\section{The exchange-correlation energy from density fluctuations}

The exchange-correlation energy is the Coulomb interaction of the electrons with their holes, averaged over the strength of the electron-electron repulsion. The hole follows from the density fluctuations of the ground state, and these follow from the density response function. The problems below establish each link and then derive the attraction between two distant sodium atoms, each described by a one-electron model.

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The electrons are nonrelativistic, the nuclei are fixed, and there is no vector potential, so eigenfunctions are chosen real. All states have the same electron numbers $N_\uparrow$ and $N_\downarrow$. The Coulomb kernel is $v(\mathbf r,\mathbf r')=1/|\mathbf r-\mathbf r'|$. Kernels multiply as operators, and $\mathrm{Tr}\,A=\int A(\mathbf r,\mathbf r)\,d^3r$. Sums over excited states include any continuum, and we assume that sums and integrals may be interchanged.

\subsection*{Problem 1. The adiabatic connection}

Let $\hat T$ be the kinetic energy and $\hat W=\frac12\sum_{j\ne l}v(\mathbf r_j,\mathbf r_l)$ the repulsion. Consider
\begin{equation}
\hat H_\lambda=\hat T+\lambda\hat W+\sum_\sigma\int V_{\lambda\sigma}(\mathbf r)\,\hat n_\sigma(\mathbf r)\,d^3r,\qquad 0\le\lambda\le1 .
\end{equation}
Assume that potentials $V_{\lambda\sigma}$ exist which keep the ground-state spin densities $n_\sigma$ at their physical values, those of $\lambda=1$. Assume also that the ground state $\Psi_\lambda$ is nondegenerate and that it and the potentials are differentiable in $\lambda$. Then $\Psi_0$ is the Kohn-Sham determinant. With $n=n_\uparrow+n_\downarrow$ and $F_\lambda=\langle\hat T+\lambda\hat W\rangle_\lambda$, define
\begin{equation}
E_{xc}=F_1-T_s-E_H,\qquad T_s=F_0,\qquad E_H=\frac12\iint n(\mathbf r)\,v\,n(\mathbf r')\,d^3r\,d^3r' .
\label{eq:def}
\end{equation}
Express $E_{xc}$ through $\langle\hat W\rangle_\lambda$.

\paragraph{Solution.}
The ground-state energy is $E_\lambda=F_\lambda+\sum_\sigma\int V_{\lambda\sigma}n_\sigma\,d^3r$. The Hellmann-Feynman theorem gives
\begin{equation}
\frac{dE_\lambda}{d\lambda}=\langle\hat W\rangle_\lambda+\sum_\sigma\int\frac{\partial V_{\lambda\sigma}}{\partial\lambda}\,n_\sigma\,d^3r .
\end{equation}
Since $n_\sigma$ does not depend on $\lambda$, the last term is the derivative of the potential term in $E_\lambda$. Hence $dF_\lambda/d\lambda=\langle\hat W\rangle_\lambda$, and integration from $0$ to $1$ yields
\begin{equation}
E_{xc}=\int_0^1\langle\hat W\rangle_\lambda\,d\lambda-E_H .
\label{eq:ac}
\end{equation}
By its definition $E_{xc}$ contains the kinetic contribution $\langle\hat T\rangle_1-T_s$. The integral over $\lambda$ supplies it from expectation values of the repulsion.

\subsection*{Problem 2. The hole and the density fluctuations}

Define the pair density $P_\lambda$ and the exchange-correlation hole $h_\lambda$ by
\begin{equation}
P_\lambda(\mathbf r,\mathbf r')=\Big\langle\sum_{j\ne l}\delta(\mathbf r-\mathbf r_j)\,\delta(\mathbf r'-\mathbf r_l)\Big\rangle_\lambda=n(\mathbf r)\,[\,n(\mathbf r')+h_\lambda(\mathbf r,\mathbf r')\,].
\end{equation}
Relate the hole to $S_\lambda(\mathbf r,\mathbf r')=\langle\Delta\hat n(\mathbf r)\,\Delta\hat n(\mathbf r')\rangle_\lambda$, where $\Delta\hat n=\hat n-n$. Find its normalisation, and write $E_{xc}$ in terms of $S_\lambda$.

\paragraph{Solution.}
With $\hat n(\mathbf r)=\sum_j\delta(\mathbf r-\mathbf r_j)$, the product $\hat n(\mathbf r)\hat n(\mathbf r')$ is a double sum over electrons. The terms with $j\ne l$ give the pair density, and those with $j=l$ give $n(\mathbf r)\delta(\mathbf r-\mathbf r')$. Subtracting $n(\mathbf r)n(\mathbf r')$ leaves
\begin{equation}
n(\mathbf r)\,h_\lambda(\mathbf r,\mathbf r')=S_\lambda(\mathbf r,\mathbf r')-n(\mathbf r)\,\delta(\mathbf r-\mathbf r').
\label{eq:hole}
\end{equation}
The electron number does not fluctuate, so $\int S_\lambda\,d^3r'=0$. Wherever $n(\mathbf r)>0$ it follows that $\int h_\lambda\,d^3r'=-1$: the hole holds one missing electron at every coupling strength. Inserting $\langle\hat W\rangle_\lambda=\frac12\iint vP_\lambda\,d^3r\,d^3r'$ into Eq.~\eqref{eq:ac} cancels the Hartree energy and gives
\begin{equation}
E_{xc}=\frac12\int_0^1d\lambda\iint\frac{S_\lambda(\mathbf r,\mathbf r')-n(\mathbf r)\,\delta(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\label{eq:excS}
\end{equation}

\subsection*{Problem 3. The fluctuation-dissipation expression}

Add to $\hat H_\lambda$ a weak, spin-independent potential energy $\delta V(\mathbf r)\,e^{ut}$ with $u>0$, the system being in its ground state at $t\to-\infty$. This is the time dependence $e^{-i\omega t}$ at $\omega=iu$. The response function is defined by the first-order density change $\delta n(\mathbf r)\,e^{ut}$, with
\begin{equation}
\delta n(\mathbf r)=\int\chi_\lambda(\mathbf r,\mathbf r';iu)\,\delta V(\mathbf r')\,d^3r' .
\end{equation}
Find $\chi_\lambda$ as a sum over states, and use it to eliminate $S_\lambda$ from Eq.~\eqref{eq:excS}.

\paragraph{Solution.}
Let $|m\rangle$ be the excited states of $\hat H_\lambda$, with excitation energies $\omega_m>0$ and real transition densities $\rho_m(\mathbf r)=\langle m|\hat n(\mathbf r)|\Psi_\lambda\rangle$. With the ground-state phase factored out, the first-order amplitude of $|m\rangle$ obeys
\begin{equation}
i\dot c_m=\omega_mc_m+b_me^{ut},\qquad b_m=\int\rho_m\,\delta V\,d^3r .
\end{equation}
The solution that vanishes at $t\to-\infty$ is $c_m=-b_me^{ut}/(\omega_m-iu)$. The density changes by $\sum_m2\rho_m\,\mathrm{Re}\,c_m$, so
\begin{equation}
\chi_\lambda(\mathbf r,\mathbf r';iu)=-\sum_m\frac{2\omega_m}{\omega_m^2+u^2}\,\rho_m(\mathbf r)\,\rho_m(\mathbf r').
\label{eq:lehmann}
\end{equation}
This kernel is real, symmetric and negative semidefinite.

Now insert a complete set of states into $S_\lambda$. The ground state drops out because $\langle\Delta\hat n\rangle_\lambda=0$, and the excited states give $S_\lambda=\sum_m\rho_m(\mathbf r)\rho_m(\mathbf r')$. This sum differs from Eq.~\eqref{eq:lehmann} in the weights of its terms. Each weight has the same integral,
\begin{equation}
\int_0^\infty\frac{2\omega_m}{\omega_m^2+u^2}\,du=\pi ,
\label{eq:lorentz}
\end{equation}
whatever the value of $\omega_m>0$. We obtain the fluctuation-dissipation theorem at zero temperature,
\begin{equation}
S_\lambda(\mathbf r,\mathbf r')=-\frac1\pi\int_0^\infty\chi_\lambda(\mathbf r,\mathbf r';iu)\,du ,
\label{eq:fdt}
\end{equation}
and Eq.~\eqref{eq:excS} becomes
\begin{equation}
E_{xc}=-\frac12\int_0^1d\lambda\iint\frac{d^3r\,d^3r'}{|\mathbf r-\mathbf r'|}\left[\frac1\pi\int_0^\infty\chi_\lambda(\mathbf r,\mathbf r';iu)\,du+n(\mathbf r)\,\delta(\mathbf r-\mathbf r')\right].
\label{eq:acfd}
\end{equation}
This result holds under the premises of Problem 1. The bracket is to be evaluated before it is multiplied by the Coulomb kernel. By Eq.~\eqref{eq:hole} it equals $-nh_\lambda$: the explicit delta function cancels the one contained in the frequency integral, and so removes the interaction of each point electron with itself.

\subsection*{Problem 4. Exchange from the Kohn-Sham response}

Evaluate Eq.~\eqref{eq:acfd} with $\chi_\lambda$ replaced by $\chi_0$. Then find an expression for the remainder, the correlation energy $E_c$.

\paragraph{Solution.}
The density is a one-body operator that conserves spin. It connects the Kohn-Sham determinant to determinants in which one occupied orbital $\phi_{j\sigma}$ is replaced by an unoccupied orbital $\phi_{a\sigma}$. Label such a transition $p=(j,a,\sigma)$. Its energy is the difference of orbital energies $\omega_p=\epsilon_{a\sigma}-\epsilon_{j\sigma}$, its transition density is $\rho_p=\phi_{j\sigma}\phi_{a\sigma}$, and
\begin{equation}
\chi_0(\mathbf r,\mathbf r';iu)=-\sum_pg_p(u)\,\rho_p(\mathbf r)\,\rho_p(\mathbf r'),\qquad g_p(u)=\frac{2\omega_p}{\omega_p^2+u^2}.
\label{eq:chi0}
\end{equation}
Introduce the density matrix $\gamma_\sigma(\mathbf r,\mathbf r')=\sum_j\phi_{j\sigma}(\mathbf r)\phi_{j\sigma}(\mathbf r')$, summed over occupied orbitals. By completeness, the corresponding sum over unoccupied orbitals is $\delta(\mathbf r-\mathbf r')-\gamma_\sigma$. Equation~\eqref{eq:fdt} therefore gives
\begin{equation}
S_0=\sum_\sigma\gamma_\sigma\,[\,\delta(\mathbf r-\mathbf r')-\gamma_\sigma\,]=n(\mathbf r)\,\delta(\mathbf r-\mathbf r')-\sum_\sigma\gamma_\sigma(\mathbf r,\mathbf r')^2 .
\end{equation}
The delta functions cancel in Eq.~\eqref{eq:acfd}, and nothing depends on $\lambda$. What remains is the Fock exchange energy of the Kohn-Sham orbitals,
\begin{equation}
E_x=-\frac12\sum_\sigma\iint\frac{\gamma_\sigma(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\label{eq:ex}
\end{equation}
Subtracting it from Eq.~\eqref{eq:acfd}, we find
\begin{equation}
E_c=E_{xc}-E_x=-\frac1{2\pi}\int_0^1d\lambda\int_0^\infty du\;\mathrm{Tr}\,[\,v\,(\chi_\lambda-\chi_0)\,].
\label{eq:ec}
\end{equation}
For a single electron $\hat W=0$, so $\chi_\lambda=\chi_0$ and $E_c=0$, while Eq.~\eqref{eq:ex} gives $E_x=-E_H$.

\subsection*{Problem 5. The random-phase approximation}

In time-dependent Kohn-Sham theory, the density change at coupling $\lambda$ is taken to be that of the noninteracting electrons in the potential
\begin{equation}
\delta V_{s\sigma}=\delta V+\lambda v\,\delta n+\sum_{\sigma'}f_{xc,\lambda}^{\sigma\sigma'}\,\delta n_{\sigma'} ,
\end{equation}
which defines the exchange-correlation kernel $f_{xc}$. The random-phase approximation (RPA) sets $f_{xc}=0$. Carry out the integral over $\lambda$ in Eq.~\eqref{eq:ec} for this case, and determine the sign of the result.

\paragraph{Solution.}
With $f_{xc}=0$ both spins feel the same potential, and $\delta n=\chi_0(\delta V+\lambda v\,\delta n)$. Since $\delta V$ is arbitrary,
\begin{equation}
\chi_\lambda=\chi_0+\lambda\chi_0v\chi_\lambda=(1-\lambda\chi_0v)^{-1}\chi_0 .
\label{eq:dyson}
\end{equation}
The Coulomb kernel is positive, since its Fourier transform is $4\pi/q^2$. The symmetric operator $-v^{1/2}\chi_0v^{1/2}$ thus has eigenvalues $x_k(u)\ge0$, and its nonzero eigenvalues are those of $-\chi_0v$. The inverse in Eq.~\eqref{eq:dyson} therefore exists for $\lambda\ge0$, and
\begin{equation}
\mathrm{Tr}\,[\,v\,(\chi_\lambda-\chi_0)\,]=\sum_k\left(x_k-\frac{x_k}{1+\lambda x_k}\right).
\end{equation}
The $x_k$ belong to the Kohn-Sham system and do not depend on $\lambda$. Each term integrates to $x_k-\ln(1+x_k)$, so that
\begin{equation}
E_c^{\rm RPA}=\frac1{2\pi}\int_0^\infty du\;\mathrm{Tr}\,[\,\ln(1-\chi_0v)+\chi_0v\,].
\label{eq:rpa}
\end{equation}
Because $\ln(1+x)<x$ for $x>0$, this energy is negative whenever $\chi_0\ne0$. That includes a single electron, for which Problem 4 gave $E_c=0$: the term $\lambda v\,\delta n$ makes the electron respond to the field of its own density change.

\subsection*{Problem 6. Correlation as a shift of zero-point energy}

Keep a finite number of transitions in Eq.~\eqref{eq:chi0}, and define their Coulomb matrix
\begin{equation}
K_{pq}=\iint\rho_p(\mathbf r)\,v(\mathbf r,\mathbf r')\,\rho_q(\mathbf r')\,d^3r\,d^3r' .
\end{equation}
Carry out the frequency integral in Eq.~\eqref{eq:rpa}.

\paragraph{Solution.}
Let $g$ be the diagonal matrix of the $g_p$. The identities $\mathrm{Tr}\ln X=\ln\det X$ and $\det(1+XY)=\det(1+YX)$ turn the logarithmic term into $\ln\det(1+gK)$. Distributing the factors $\sqrt{2\omega_p}$ symmetrically, we have
\begin{equation}
\det(1+gK)=\frac{\det(M+u^2)}{\prod_p(\omega_p^2+u^2)},\qquad M_{pq}=\omega_p^2\,\delta_{pq}+2\sqrt{\omega_p\omega_q}\,K_{pq}.
\label{eq:M}
\end{equation}
The matrix $M$ is symmetric and positive definite. Call its eigenvalues $\Omega_p^2$, with $\Omega_p>0$. The integral needed is
\begin{equation}
\int_0^\infty\ln\frac{\Omega_p^2+u^2}{\omega_p^2+u^2}\,du=\pi\,(\Omega_p-\omega_p).
\end{equation}
To prove it, note that both sides vanish at $\Omega_p=\omega_p$ and that their derivatives with respect to $\Omega_p$ agree by Eq.~\eqref{eq:lorentz}. The linear term, $\mathrm{Tr}\,\chi_0v=-\sum_pg_pK_{pp}$, integrates to $-\pi\sum_pK_{pp}$. Hence
\begin{equation}
E_c^{\rm RPA}=\frac12\sum_p\,(\Omega_p-\omega_p-K_{pp}).
\label{eq:zpe}
\end{equation}
This is the change in zero-point energy of a set of oscillators coupled by $K$, less its part of first order in $K$.

\subsection*{Problem 7. Two distant atoms}

Two neutral atoms A and B, each with a spherical Kohn-Sham ground state and positive excitation energies, are separated by $\mathbf R=R\,\mathbf e$, where $\mathbf e$ is the unit vector along $z$. Use the orbitals of the isolated atoms, and set the overlap between the atoms to zero, so that the product of an orbital of A with an orbital of B vanishes. Find the RPA interaction energy to leading order in $1/R$.

\paragraph{Solution.}
Without overlap, $T_s$ and $E_x$ are sums of atomic terms. The electrostatic energy between two neutral, spherical, nonoverlapping charge distributions is zero. The interaction energy $\Delta E$ is therefore the change in $E_c$.

Split every kernel into blocks according to the atom on which each argument lies. Then $\chi_0$ is block diagonal. Write $v=v_d+w$, where $v_d$ holds the two diagonal blocks and $w$ the blocks $w_{AB}$ and $w_{BA}$. We can factorise
\begin{equation}
1-\chi_0v=(1-\chi_0v_d)(1-\tilde\chi w),\qquad\tilde\chi=(1-\chi_0v_d)^{-1}\chi_0 .
\end{equation}
By Eq.~\eqref{eq:dyson}, the blocks $\tilde\chi_A$ and $\tilde\chi_B$ are the RPA response functions of the isolated atoms at $\lambda=1$. In Eq.~\eqref{eq:rpa} the first factor and the term $\mathrm{Tr}\,\chi_0v_d$ give the atomic correlation energies, and $\mathrm{Tr}\,\chi_0w=0$. The block determinant of the second factor gives
\begin{equation}
\Delta E=\frac1{2\pi}\int_0^\infty du\;\mathrm{Tr}\ln(1-\tilde\chi_Aw_{AB}\tilde\chi_Bw_{BA}).
\label{eq:dE}
\end{equation}

Measure $\mathbf s$ from nucleus A and $\mathbf s'$ from nucleus B, and expand $w_{AB}=1/|\mathbf R+\mathbf s'-\mathbf s|$. Every transition density integrates to zero, so terms independent of $\mathbf s$ or of $\mathbf s'$ drop out of Eq.~\eqref{eq:dE}. The leading term that survives is the dipole coupling
\begin{equation}
w_{AB}\to\sum_{\mu=x,y,z}\tau_\mu s_\mu s'_\mu,\qquad\tau_x=\tau_y=\frac1{R^3},\qquad\tau_z=-\frac2{R^3}.
\label{eq:dip}
\end{equation}
A uniform electric field $\mathbf E$ gives an electron the potential energy $\mathbf E\cdot\mathbf s$ and induces the dipole moment $-\int\mathbf s\,\delta n\,d^3s$. The polarisability of the spherical atom A is thus given by
\begin{equation}
\alpha_A(iu)\,\delta_{\mu\nu}=-\iint s_\mu\,\tilde\chi_A(\mathbf s,\mathbf s'';iu)\,s''_\nu\,d^3s\,d^3s'' ,
\label{eq:alpha}
\end{equation}
and likewise for B. To lowest order, the trace of the logarithm is $-\alpha_A\alpha_B\sum_\mu\tau_\mu^2$. Since $\sum_\mu\tau_\mu^2=6/R^6$,
\begin{equation}
\Delta E\simeq-\frac{C_6}{R^6},\qquad C_6=\frac3\pi\int_0^\infty\alpha_A(iu)\,\alpha_B(iu)\,du .
\label{eq:cp}
\end{equation}
This is the Casimir-Polder formula, here with the RPA polarisabilities. These are positive, so the atoms attract each other.

\subsection*{Problem 8. Two model sodium atoms in the RPA}

Model each Na atom as one valence electron bound to a rigid core, which acts on the other atom as a unit positive point charge. For the binding potential assume the harmonic well $\frac12\omega_0^2s^2$, with the assumed value $\omega_0$ = 0.08 hartree (2.18 eV). All numbers below are properties of this model. Take both spins up, so that the Kohn-Sham state of the pair is a single determinant with one occupied orbital on each atom. Keep the three lowest transitions of each atom, from the $s$ orbital to the $p$ orbitals. Find $C_6$, and check it against Eq.~\eqref{eq:zpe} at $R$ = 30 bohr.

\paragraph{Solution.}
The atomic density is $n_A(s)=(\omega_0/\pi)^{3/2}e^{-\omega_0s^2}$, with a root-mean-square radius $\sqrt{3/(2\omega_0)}$ = 4.33 bohr. The $p$ orbitals are $\sqrt{2\omega_0}\,s_\mu$ times the $s$ orbital and lie $\omega_0$ above it. By orthogonality, no other transition from the $s$ orbital has a dipole moment. The transition densities and their moments are
\begin{equation}
\rho_\mu=\sqrt{2\omega_0}\,s_\mu n_A=-\frac{\partial_\mu n_A}{\sqrt{2\omega_0}},\qquad\int s_\nu\,\rho_\mu\,d^3s=\frac{\delta_{\mu\nu}}{\sqrt{2\omega_0}} .
\end{equation}
By symmetry the Coulomb matrix within one atom is $K\delta_{\mu\nu}$. The Fourier transform of $n_A$ is $e^{-q^2/4\omega_0}$, and $q_\mu^2/q^2$ has the angular average $1/3$, so
\begin{equation}
K=\frac1{2\omega_0}\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi q_\mu^2}{q^2}\,e^{-q^2/2\omega_0}=\frac13\sqrt{\frac{\omega_0}{2\pi}} .
\end{equation}
Equation~\eqref{eq:dyson} at $\lambda=1$ replaces the weight $g=2\omega_0/(\omega_0^2+u^2)$ of each transition by $g/(1+gK)$. Equation~\eqref{eq:alpha} then gives
\begin{equation}
\alpha(iu)=\frac1{\Omega^2+u^2},\qquad\Omega^2=\omega_0^2+2\omega_0K ,
\end{equation}
and Eq.~\eqref{eq:cp} gives
\begin{equation}
C_6^{\rm RPA}=\frac3\pi\int_0^\infty\frac{du}{(\Omega^2+u^2)^2}=\frac3{4\Omega^3}.
\label{eq:c6rpa}
\end{equation}
Numerically, $K$ = 0.0376 hartree, $\Omega$ = 0.111 hartree and $C_6^{\rm RPA}$ = 542 hartree bohr$^6$.

For the check, observe that $\rho_\mu$ is the derivative of a spherical distribution, so its field outside the atom is that of a point dipole. The Coulomb matrix element between like transitions on A and B is $\tau_\mu/(2\omega_0)$. The matrix $M$ of Eq.~\eqref{eq:M} splits into three $2\times2$ blocks, with diagonal elements $\Omega^2$, off-diagonal elements $\tau_\mu$ and eigenvalues $\Omega^2\pm\tau_\mu$. For $R^3>2/\Omega^2$, subtracting the two isolated atoms from Eq.~\eqref{eq:zpe} leaves
\begin{equation}
\begin{aligned}
\Delta E&=\frac12\sum_\mu\Big(\sqrt{\Omega^2+\tau_\mu}+\sqrt{\Omega^2-\tau_\mu}-2\Omega\Big)\\
&=-\frac3{4\Omega^3R^6}\left(1+\frac{15}{16\,\Omega^4R^6}+\cdots\right).
\end{aligned}
\end{equation}
The leading term reproduces Eq.~\eqref{eq:c6rpa}. At $R$ = 30 bohr the energy is −0.0202 meV, and the second term in the bracket equals 8.3 × 10⁻⁶.

\subsection*{Problem 9. The same pair with its interacting response}

Keep the model of Problem 8 and the dipole coupling of Eq.~\eqref{eq:dip}, but drop the approximation $f_{xc}=0$. Construct the adiabatic connection with the density fixed at that of the isolated atoms, evaluate Eq.~\eqref{eq:acfd}, and find the part of the hole that produces the attraction.

\paragraph{Solution.}
Without overlap, each electron can be labelled by its atom, and the repulsion $\hat W$ acts between the atoms. The terms of its expansion that depend on a single electron coordinate are absorbed into $V_{\lambda\sigma}$. We try harmonic wells with adjustable constants $\kappa_\mu(\lambda)$:
\begin{equation}
\hat H_\lambda=\sum_\mu\left[\tfrac12\big(\hat p_\mu^2+\hat p_\mu'^2\big)+\tfrac12\kappa_\mu\big(s_\mu^2+s_\mu'^2\big)+\lambda\tau_\mu s_\mu s'_\mu\right].
\end{equation}
For each direction, the normal coordinates $(s_\mu\pm s'_\mu)/\sqrt2$ have frequencies $\omega_\pm$ with $\omega_\pm^2=\kappa_\mu\pm\lambda\tau_\mu$. The density of each atom is a Gaussian of variance $\frac14(1/\omega_++1/\omega_-)$. It equals the density of the isolated atom if this variance is $1/(2\omega_0)$, that is, if
\begin{equation}
\omega_\pm=\frac{\omega_0}{1\mp y_\mu},\qquad\lambda\tau_\mu=\frac{\omega_+^2-\omega_-^2}2=\frac{2\omega_0^2\,y_\mu}{(1-y_\mu^2)^2}.
\end{equation}
The last expression rises monotonically from $-\infty$ to $\infty$ on $-1<y_\mu<1$. Each $\lambda$ therefore fixes one $y_\mu$ and one $\kappa_\mu=(\omega_+^2+\omega_-^2)/2$, and these potentials hold the density at that of the isolated atoms. At large distance, $y_\mu=\lambda\tau_\mu/(2\omega_0^2)+O(R^{-9})$.

Along this path Eq.~\eqref{eq:acfd} gives $E_{xc}$ at the density of the isolated atoms. The physical ground state of the pair has $\lambda=1$ and $\kappa_\mu=\omega_0^2$, so its variance is $[1+3\tau_\mu^2/(8\omega_0^4)+\cdots]/(2\omega_0)$. The two densities thus differ at order $R^{-6}$. Since the energy is stationary at the physical density, using that of the isolated atoms changes $\Delta E$ at order $R^{-12}$ and leaves $C_6$ unchanged.

When $\mathbf r$ and $\mathbf r'$ lie on the same atom, the pair density vanishes and the bracket in Eq.~\eqref{eq:acfd} equals $n(\mathbf r)n(\mathbf r')$, as it does for the isolated atom. These regions contribute nothing to $\Delta E$. When the two points lie on different atoms, the delta function vanishes. Each normal coordinate responds as a driven oscillator, with response $-1/(\omega_\pm^2+u^2)$, so
\begin{equation}
\iint s_\mu\,\chi_\lambda^{AB}\,s'_\mu\,d^3s\,d^3s'=-\frac12\left(\frac1{\omega_+^2+u^2}-\frac1{\omega_-^2+u^2}\right).
\end{equation}
The fluctuation-dissipation theorem, Eq.~\eqref{eq:fdt}, turns this into
\begin{equation}
\langle s_\mu s'_\mu\rangle_\lambda=\frac14\left(\frac1{\omega_+}-\frac1{\omega_-}\right)=-\frac{y_\mu}{2\omega_0}.
\end{equation}
The blocks AB and BA contribute equally to Eq.~\eqref{eq:acfd} and cancel its factor $\frac12$. Thus
\begin{equation}
\Delta E=-\sum_\mu\frac{\tau_\mu}{2\omega_0}\int_0^1y_\mu\,d\lambda\simeq-\sum_\mu\frac{\tau_\mu^2}{8\omega_0^3}=-\frac{C_6}{R^6},\qquad C_6=\frac3{4\omega_0^3}.
\label{eq:c6full}
\end{equation}

The definition in Eq.~\eqref{eq:def} provides a check. At $\lambda=1$ the coupling energy is $-\sum_\mu\tau_\mu y_\mu/(2\omega_0)\simeq-2C_6/R^6$. The kinetic energy in each direction is $(\omega_++\omega_-)/4$, so the total exceeds $T_s$ by $\sum_\mu\omega_0y_\mu^2/[2(1-y_\mu^2)]\simeq C_6/R^6$. The two contributions add up to Eq.~\eqref{eq:c6full}.

To find the hole, expand the Gaussian pair density to first order in the covariances $\langle s_\mu s'_\mu\rangle_\lambda$. For an electron at $\mathbf s$ on atom A, the hole on atom B is
\begin{equation}
h_\lambda(\mathbf s,\mathbf s')\simeq-\frac\lambda{\omega_0}\,n_B(s')\sum_\mu\tau_\mu s_\mu s'_\mu .
\end{equation}
It integrates to zero, and the sum rule is met by the part $-n_A$ on the electron's own atom. The distant part is a dipole of strength proportional to $R^{-3}$. Its interaction with the displaced electron brings a second factor $R^{-3}$, which accounts for the power $R^{-6}$.

The isolated one-electron atom has $\chi_\lambda=\chi_0$ and hence $\alpha(iu)=1/(\omega_0^2+u^2)$. The two treatments of the model compare as follows.
\begin{center}
\begin{tabular}{lcc}
\hline
 & RPA, three transitions & Interacting response\\
\hline
Atomic resonance (hartree) & 0.1114 & 0.0800\\
$\alpha(0)$ (bohr$^3$) & 80.5 & 156\\
$C_6$ (hartree bohr$^6$) & 542 & 1465\\
$-C_6/R^6$ at 30 bohr (meV) & −0.0202 & −0.0547\\
\hline
\end{tabular}
\end{center}
The RPA coefficient is smaller by the factor $(\omega_0/\Omega)^3$ = 0.370. Setting $K=0$ in Eq.~\eqref{eq:c6rpa} recovers Eq.~\eqref{eq:c6full}, so the difference comes from the Coulomb interaction of each valence electron with its own transition density. In both treatments the fluctuation-dissipation expression gives the two model sodium atoms the attraction $-C_6/R^6$, although their densities do not overlap.

The RPA loses its attraction mainly at low frequencies: its Casimir-Polder integrand $(3/\pi)\,\alpha(iu)^2$, plotted beside that of the interacting response for $\omega_0$ = 0.08 hartree, is smaller by the factor $(\omega_0/\Omega)^4$ = 0.266 at $u=0$. Each curve falls to a quarter of its initial height where $u$ equals its own resonance frequency, $\Omega$ or $\omega_0$, and both approach $3/(\pi u^4)$ at large $u$. The areas under the complete curves are the two values of $C_6$, 542 and 1465 hartree bohr$^6$.

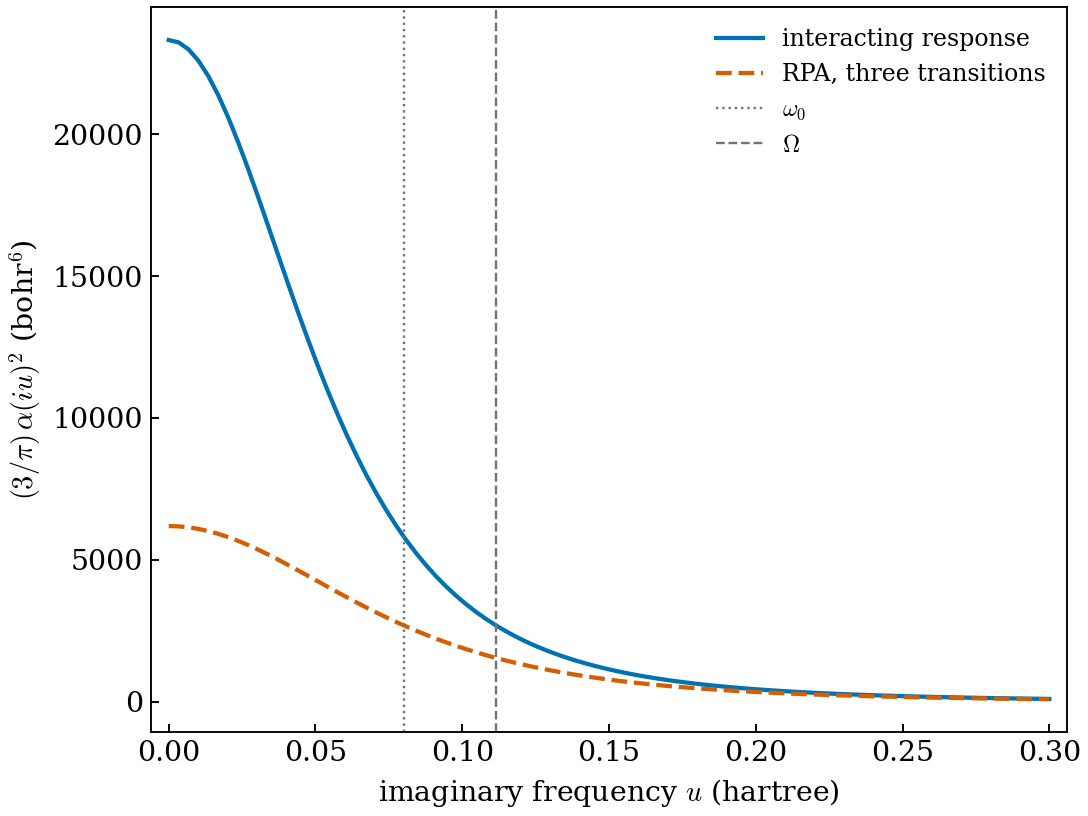

